TWO-CARRIER WIND FORCE AND ITS SIGN REVERSAL

1. Conventions

e > 0 is the elementary charge; an electron carries −e. The field E points along +z, with magnitude E. Forces are z-components. The force on the migrating ion defines the effective valence Z*:

F = Z* e E.

Section 5 shows that the current runs along E. Hence Z* > 0 means a force along the current, Z* < 0 a force against it.

2. Premises

P1. The Fermi surface consists of one electron sheet (i = e) and one hole sheet (i = h), both spherical and parabolic. With k measured from the centre of the sheet,

ε_i(k) = const + s_i ħ²k²/(2m_i), s_e = +1, s_h = −1, m_i > 0.

The electron velocity is v = s_i ħk/m_i. In the hole sheet v is opposite to k.

P2. Carriers are degenerate: −∂f₀/∂ε = δ(ε − ε_F). The Fermi radius is k_i, the Fermi speed v_i = ħk_i/m_i. The density n_i = k_i³/(3π²) counts filled states inside the electron sphere and empty states inside the hole sphere, spin included.

P3. The ion at R adds a spherical potential U(r − R) to the band Hamiltonian: H = ε_i(−i∇) + U(r − R). It scatters elastically and within one sheet.

P4. The response to E is linear, with a relaxation time τ_i for each sheet. The mean free path is L_i = v_i τ_i.

P5. The force that remains when the carriers keep their equilibrium distribution f₀ is the direct force Z_d e E. The wind force comes from the change f₁ = f − f₀.

3. Momentum handed to the ion

The force on the ion is −⟨∂H/∂R⟩ = +⟨∇U⟩, because U depends on r − R. The band energy commutes with ħk = −iħ∇, so

d⟨ħk⟩/dt = (i/ħ)⟨[H, ħk]⟩ = −⟨∇U⟩.

The ion therefore receives the crystal momentum that the electron loses. This holds for both signs s_i. One scattering event k → k′ delivers ħ(k − k′).

Let W(k,k′) be the scattering rate. The force from one sheet is

F_i = Σ_k Σ_k′ W(k,k′) f(k)[1 − f(k′)] ħ(k − k′)_z.

For a spherical U, W depends on |k| = |k′| and on the angle between k and k′, so W(k,k′) = W(k′,k). The term with f(k)f(k′) then changes sign when k and k′ are exchanged, and its sum is zero. What remains is

F_i = Σ_k f(k) Σ_k′ W(k,k′) ħ(k − k′)_z.

The components of k′ perpendicular to k average to zero over the azimuth around k. The component along k averages to k cos θ. With the differential cross-section dσ_i/dΩ, the inner sum per unit density of electrons is

ħk_z |v| S_i, where S_i = ∫ (dσ_i/dΩ)(1 − cos θ) dΩ.

S_i is the transport cross-section of the ion for sheet i, taken at the Fermi energy. The equilibrium part f₀ is even in k and the weight is odd, so f₀ gives no wind:

F_i = 2∫ d³k/(2π)³ f₁(k) ħk_z |v| S_i. (1)

4. Shifted distribution and wind force

The field gives ħ dk/dt = −eE. In the steady state the drift term balances relaxation:

−(eE/ħ) ∂f₀/∂k_z = −f₁/τ_i.

Since ∂f₀/∂k_z = ħv_z ∂f₀/∂ε,

f₁ = eEτ_i v_z ∂f₀/∂ε = −eEτ_i v_z δ(ε − ε_F). (2)

In both sheets the surplus electrons have v_z < 0. Since v_z = s_i ħk_z/m_i, their crystal momentum points along −z in the electron sheet and along +z in the hole sheet. This is the origin of the two signs.

Insert (2) into (1):

F_i = −s_i eEτ_i S_i · 2∫ d³k/(2π)³ (ħk_z/m_i) ħk_z |v| δ(ε − ε_F).

Three steps finish the integral.

a) The angular average of k_z² is k²/3.
b) The radial delta function is δ(ε − ε_F) = δ(k − k_i)/(ħv_i).
c) The measure is 2·4πk² dk/(2π)³ = k² dk/π².

Hence

F_i = −s_i eEτ_i S_i · (k_i²/π²) · (ħ²k_i²/(3m_i)) · v_i/(ħv_i)
 = −s_i eEτ_i S_i · (k_i³/(3π²)) · (ħk_i/m_i)
 = −s_i eE n_i L_i S_i. (3)

Adding both sheets and the direct force gives

Z* = Z_d + Z_w, Z_w = −n_e L_e S_e + n_h L_h S_h. (4)

Each product n L S is a pure number. For several sheets that each meet P1–P4, the same sum runs over all of them: Z_w = −Σ_i s_i n_i L_i S_i.

Check by momentum balance. Let ions of density N be the sole scatterers. Then 1/τ_i = N v_i S_i and L_i = 1/(N S_i), so (3) gives a force per volume N F_i = −s_i n_i eE. The field supplies crystal momentum per volume and time

2∫ d³k/(2π)³ ħk_z (eE/ħ) ∂f₀/∂k_z.

For the electron sheet, integration by parts gives −n_e eE. For the hole sheet write f₀ = 1 − g, where g is the occupation by holes; the constant drops out and the result is +n_h eE. Supply and delivery agree in both sheets.

5. Wind and current

The current density of a sheet is −e·2∫ d³k/(2π)³ v_z f₁. With (2) and the same three steps,

j_i = σ_i E, σ_i = n_i e²τ_i/m_i = n_i e² L_i/(ħk_i). (5)

The factor s_i enters squared, so both sheets carry current along E. Eliminating n_i L_i from (4),

Z_w = (ħ/e²)(σ_h k_h S_h − σ_e k_e S_e).

The larger conductivity alone does not fix the sign of the wind. The weights k_i S_i enter as well.

6. Two reversals

Wind reversal. Z_w = 0 when

n_e L_e S_e = n_h L_h S_h. (6)

The wind pushes along the current when n_h L_h S_h is the larger product, and against it when n_e L_e S_e is.

Reversal of the total force. Z* = 0 when

n_e L_e S_e − n_h L_h S_h = Z_d. (7)

For Z_d ≠ 0 the two conditions differ. With Z_d > 0 and the other quantities held fixed, raising L_h first turns Z* positive and then turns Z_w positive, provided n_e L_e S_e > Z_d. In terms of L_h:

Z* = 0 at L_h = (n_e L_e S_e − Z_d)/(n_h S_h),
Z_w = 0 at L_h = n_e L_e S_e/(n_h S_h).

Common scaling. Multiply both free paths by λ > 0 at fixed n_i, S_i and Z_d. Then Z_w becomes λZ_w, which keeps its sign, while Z* becomes Z_d + λZ_w. If Z_d and Z_w have opposite signs, the total force reverses at

λ₀ = −Z_d/Z_w. (8)

By (5), this scaling divides the resistivity by λ.

7. Numerical illustration: model of a Ru line

The line is modelled with one electron sheet and one hole sheet that obey P1–P5. All sheet and ion parameters are assumed, so the results belong to the model and are not measured properties of Ru.

Assumed densities: n_e = 10²² cm⁻³, n_h = 10²² cm⁻³.
Assumed electron free path: L_e = 6 nm.
Assumed cross-sections: S_e = 0.05 nm², S_h = 0.06 nm².
Assumed direct valence: Z_d = 1.
Assumed hole free paths, three cases: 2, 4 and 8 nm.
Given current density: j = 10¹⁰ A/m².

The electron product is n_e L_e S_e = 3. The field follows from (5) as E = j/(σ_e + σ_h), and the force is F = Z* e E.

Case A, L_h = 2 nm:
Z_w = −1.80, Z* = −0.800, E = 34.2 V/cm, F = −27.4 eV/cm.
Wind and total force both point against the current.

Case B, L_h = 4 nm:
Z_w = −0.600, Z* = 0.400, E = 27.4 V/cm, F = 11.0 eV/cm.
The wind points against the current, the total force along it.

Case C, L_h = 8 nm:
Z_w = 1.80, Z* = 2.80, E = 19.6 V/cm, F = 54.8 eV/cm.
Wind and total force both point along the current.

The total force reverses at L_h = 3.33 nm by (7), the wind at L_h = 5 nm by (6). Case B lies between these values.

The effective valence Z* is compared with the wind valence Z_w as L_h varies, with n_e = 10²² cm⁻³, n_h = 10²² cm⁻³, L_e = 6 nm, S_e = 0.05 nm², S_h = 0.06 nm² and Z_d = 1 held fixed. Both rise linearly with L_h, and Z* lies above Z_w by Z_d throughout, so it crosses zero first. Between the two crossings the total force points along the current while the wind still points against it.

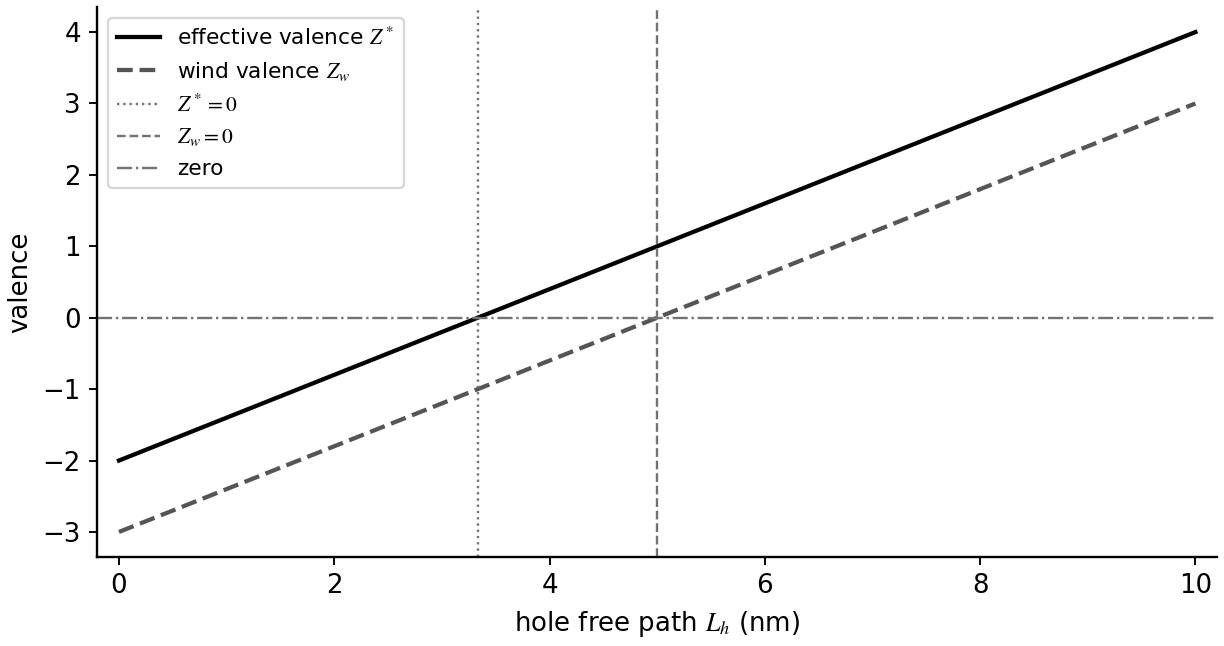

In case A, (8) gives λ₀ = 0.556. Shortening both free paths by this factor brings the total force to zero, while the wind still points against the current and is balanced by the direct force.